QUESTION: How should a fixed pitch be split between line and space when shorts and opens are not equally likely?

I am laying out a dense array of parallel redistribution lines. The pitch is fixed at 8 µm, so every bit of width I give to the lines is taken from the spaces. Wide spaces protect against shorts and wide lines protect against opens. In my process the defect strength for shorts is 2 times the strength for opens. Which line width and which space give the fewest faults, and how does the answer follow from the defect statistics? I would like to work through it in steps.

ANSWER

Here is a chain of seven problems, each followed by its solution. The last one settles your layout.

Conventions. The lines have width w, the spaces have width s, and the pitch is P = w + s. The array is treated as periodic, without line ends, and neighbouring lines belong to different nets. Defects are circular discs of diameter x. Their centres are scattered uniformly and independently over the area, with Poisson counts. Discs of extra conductor can cause shorts, and discs of missing conductor can cause opens. The two kinds are independent of each other, and no defect repairs the damage done by another. A defect that causes at least one short or open is called fatal and counts as one fault, however many lines it affects.

PROBLEM 1. Which positions are fatal?

A disc of extra conductor with diameter x lands at a random position. Find the probability a(x) that it shorts at least two lines.

Solution.

Let y be the distance of the disc centre from the middle of a given space, measured across the lines. Across the lines, the disc reaches from y − x/2 to y + x/2. The edges of the two adjacent lines lie at −s/2 and +s/2. The disc touches both lines when

y − x/2 ≤ −s/2 and y + x/2 ≥ s/2,

which together say |y| ≤ (x − s)/2.

For x > s, the fatal centres therefore form a strip of width x − s around the middle of the space. One such strip belongs to each pitch. The strips stay separate until their width reaches P, and from then on they cover the whole plane. Hence

a(x) = 0 for x ≤ s,
a(x) = (x − s)/P for s ≤ x ≤ s + P,
a(x) = 1 for x ≥ s + P.

Multiplied by the array area, a(x) is the critical area for shorts at diameter x.

PROBLEM 2. Average over defect size

Let Dₛ be the number of extra-conductor defects of all sizes per unit area. Their diameters follow the density

f(x) = x/xₛ² for 0 ≤ x ≤ xₛ,
f(x) = xₛ²/x³ for x ≥ xₛ,

where xₛ is the diameter at the peak. Assume s ≥ xₛ. Find the density λₛ of fatal extra-conductor defects.

Solution.

Each branch of f integrates to 1/2, so f is normalised. The required density is

λₛ = Dₛ ∫₀^∞ a(x) f(x) dx.

The integral becomes short if a is written as the integral of its slope. The slope a′(t) equals 1/P for s < t < s + P and vanishes elsewhere. Exchanging the order of integration gives

∫₀^∞ a(x) f(x) dx = ∫₀^∞ a′(t) T(t) dt,

where T(t) is the probability that a diameter exceeds t. Since t ≥ s ≥ xₛ wherever the slope is nonzero, the tail of f suffices there:

T(t) = ∫ₜ^∞ xₛ²/x³ dx = xₛ²/(2t²).

Therefore

∫₀^∞ a f dx = (1/P) ∫ₛ^(s+P) xₛ²/(2t²) dt
= (xₛ²/(2P)) · [1/s − 1/(s + P)]
= xₛ²/(2s(s + P)).

With the short strength Kₛ = Dₛxₛ², a pure number, the result is

λₛ = Kₛ/(2s(s + P)).

The factor 1/2 belongs to the convention that Dₛ counts defects of all sizes, including those below the peak.

PROBLEM 3. Add the opens

Missing-conductor defects have density Dₒ and the same form of size distribution, with peak diameter xₒ. Assume w ≥ xₒ. Find the total fault density λ.

Solution.

A disc of missing conductor opens a line when it spans the full width w. If y is now the distance of the disc centre from the middle of the line, the condition is |y| ≤ (x − w)/2. This is the condition of Problem 1 with w in place of s. The fatal strips again repeat with period P, so they merge at x = w + P.

The integral of Problem 2 carries over with s → w and xₛ → xₒ. With the open strength Kₒ = Dₒxₒ²,

λₒ = Kₒ/(2w(w + P)).

Each fatal defect belongs to one of the two kinds, so the densities add:

λ = Kₛ/(2s(s + P)) + Kₒ/(2w(w + P)), with w = P − s.

This expression holds for xₛ ≤ s ≤ P − xₒ, the range set by the two assumptions on s and w.

PROBLEM 4. Find the optimum and prove that it is unique

Take Kₛ and Kₒ positive. Show that the expression for λ has one minimum on 0 < s < P, and find the equation for it. What happens when Kₛ = Kₒ?

Solution.

Both terms contain the same function,

h(z) = 1/(2z(z + P)) = (1/(2P)) · [1/z − 1/(z + P)].

Its first two derivatives are

h′(z) = −(2z + P)/(2z²(z + P)²),
h″(z) = (1/P) · [1/z³ − 1/(z + P)³].

For z > 0 the second derivative is positive, because z + P is larger than z.

At fixed pitch, λ(s) = Kₛh(s) + Kₒh(P − s). Differentiating twice turns the inner minus sign of the second term into a plus:

λ″(s) = Kₛh″(s) + Kₒh″(P − s) > 0.

So λ is strictly convex. It also grows without bound as s → 0 and as s → P. It therefore has exactly one stationary point, and that point is its minimum.

Setting λ′(s) = Kₛh′(s) − Kₒh′(P − s) to zero and cancelling the common factor −1/2 gives

Kₛ(2s + P)/(s²(s + P)²) = Kₒ(2w + P)/(w²(w + P)²).

The left side is twice the number of shorts per area saved by a small widening of the space, per unit of widening. The right side is twice the number of opens per area which that widening adds. At the optimum the two marginal effects balance.

If Kₛ = Kₒ, the choice s = w satisfies the equation, and by uniqueness it is the solution. If Kₛ > Kₒ, the slope at the equal split is λ′(P/2) = (Kₛ − Kₒ)h′(P/2) < 0, so the minimum lies at s > P/2. The stronger short mechanism gets the wider space.

If the stationary point lies inside xₛ ≤ s ≤ P − xₒ, it is the best split in that range. If it lies outside, strict convexity makes the nearer end of the range the best split within it.

PROBLEM 5. Remove the scale

Show that the optimal fraction u = s/P depends on the strengths through r = Kₛ/Kₒ alone. For which r are the fractions 1/2, 3/5 and 2/3 optimal?

Solution.

Insert s = uP and w = (1 − u)P into the optimum condition. Both sides carry the factor 1/P³, which cancels. Define

g(u) = (1 + 2u)/(u²(1 + u)²).

The condition becomes r g(u) = g(1 − u), or

r = g(1 − u)/g(u).

The pitch has dropped out, and the strengths enter through their ratio.

Since g is proportional to −h′ and h″ is positive, g decreases with u. The numerator g(1 − u) then increases with u while the denominator decreases, so r increases with u. Each fraction is optimal for one ratio:

u = 1/2: r = 1
u = 3/5: r = 2.40
u = 2/3: r = 4.46

Read in this direction, the equation needs no root finding. It also brackets the solution for a prescribed r.

PROBLEM 6. A formula for strengths that are nearly equal

Find the optimal space to first order in ln r.

Solution.

Write u = 1/2 + ε and take the logarithm of the condition:

ln r = ln g(1/2 − ε) − ln g(1/2 + ε).

The right side changes sign when ε does, so its expansion contains odd powers of ε. The linear term needs the logarithmic slope of g:

d(ln g)/du = 2/(1 + 2u) − 2/u − 2/(1 + u).

At u = 1/2 this is 1 − 4 − 4/3 = −13/3. Hence

ln r = (26/3)ε + O(ε³).

Inverting the series gives ε = (3/26) ln r + O((ln r)³), and

s ≈ P/2 + (3P/26) ln r,
w ≈ P/2 − (3P/26) ln r.

Replacing r by 1/r exchanges s and w, as the symmetry between shorts and opens requires.

PROBLEM 7. Redistribution lines at 8 µm pitch

Take P = 8 µm and Kₛ/Kₒ = 2. For a model process, assume peak diameters xₛ = 1 µm and xₒ = 1 µm, and defect densities Dₛ = 1 per cm² and Dₒ = 0.5 per cm². The array covers an assumed area A = 4 cm². Find the best split, its benefit over equal lines and spaces, and the best layout on a drawing grid of 0.1 µm.

Solution.

The assumed values reproduce the required strength ratio. By Problem 5, the optimal fraction lies between 1/2 and 3/5, because r = 2 lies between the ratios belonging to those two fractions. Solving

r(1 + 2u)/(u²(1 + u)²) = (3 − 2u)/((1 − u)²(2 − u)²)

numerically in that interval gives u = 0.5794, and therefore

s = 4.635 µm,
w = 3.365 µm.

Both widths exceed the assumed peak diameters, so the expression for λ applies at this point. The first-order formula of Problem 6 gives s ≈ 4.640 µm, which differs from the numerical root by 4.9 nm.

Next comes the grid. By convexity, λ falls up to the optimum and rises beyond it, so the best grid point is one of its two neighbours, s = 4.6 µm or s = 4.7 µm. Evaluating λ at both selects s = 4.6 µm, with w = 3.4 µm.

The fault densities in units of Kₒ/P² are:

Equal split: shorts 1.333, opens 0.6667, total 2.0000
Optimum: shorts 1.093, opens 0.8367, total 1.9296
Grid layout: shorts 1.104, opens 0.8256, total 1.9298

The optimum lowers the total fault density by 3.52 percent compared with the equal split. Rounding to the grid raises it by 0.011 percent above the minimum. These two percentages depend on the strength ratio and on the chosen fractions, and the assumed defect densities cancel from them.

Shorts still outnumber opens at the optimum. The condition of Problem 4 balances the marginal changes of the two fault densities, and it does not require the densities themselves to be equal.

The fault density in units of Kₒ/P² is plotted against the space s, with the pitch fixed at 8 µm and Kₛ/Kₒ = 2. The total has a shallow minimum at a space wider than that of the equal split but narrower than the one at which the curves for shorts and opens cross.

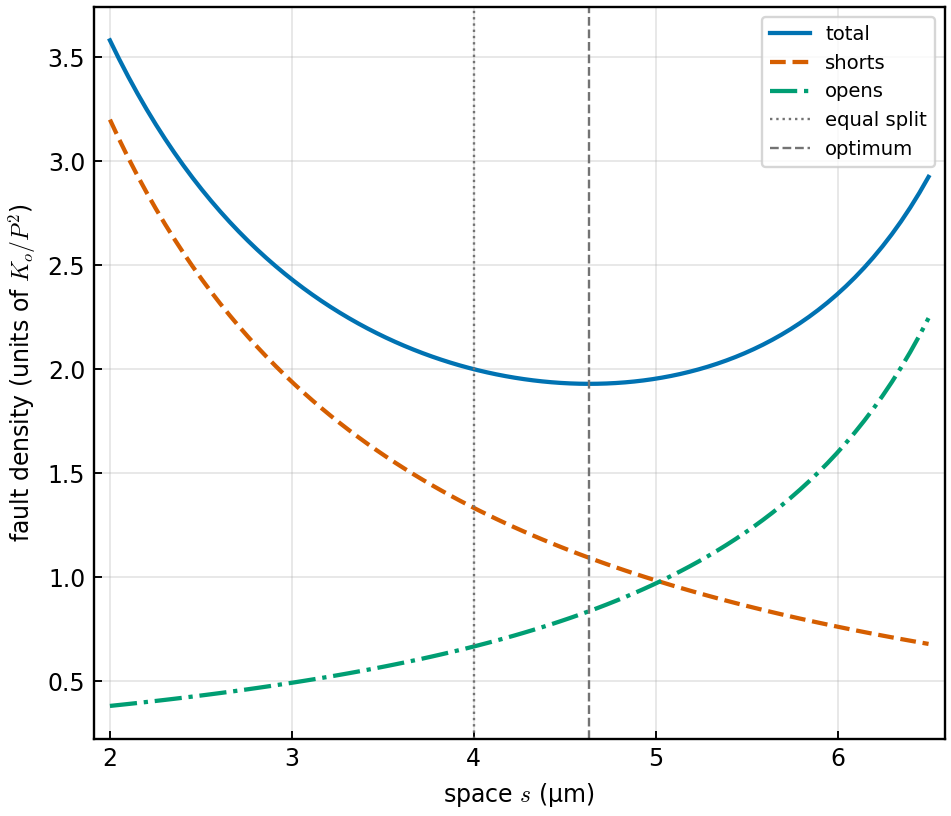

For the yield, fatal defects inherit Poisson statistics from the independent defects, so the probability of finding none in the array is

Y = exp(−λA).

In the model process, the optimum has λ = 0.0151 per cm² and Y = 94.15 percent. The equal split has λ = 0.0156 per cm² and Y = 93.94 percent.

So for your array, draw the lines 3.4 µm wide with spaces of 4.6 µm. Within this defect model, that is the split with the fewest expected faults on the stated grid.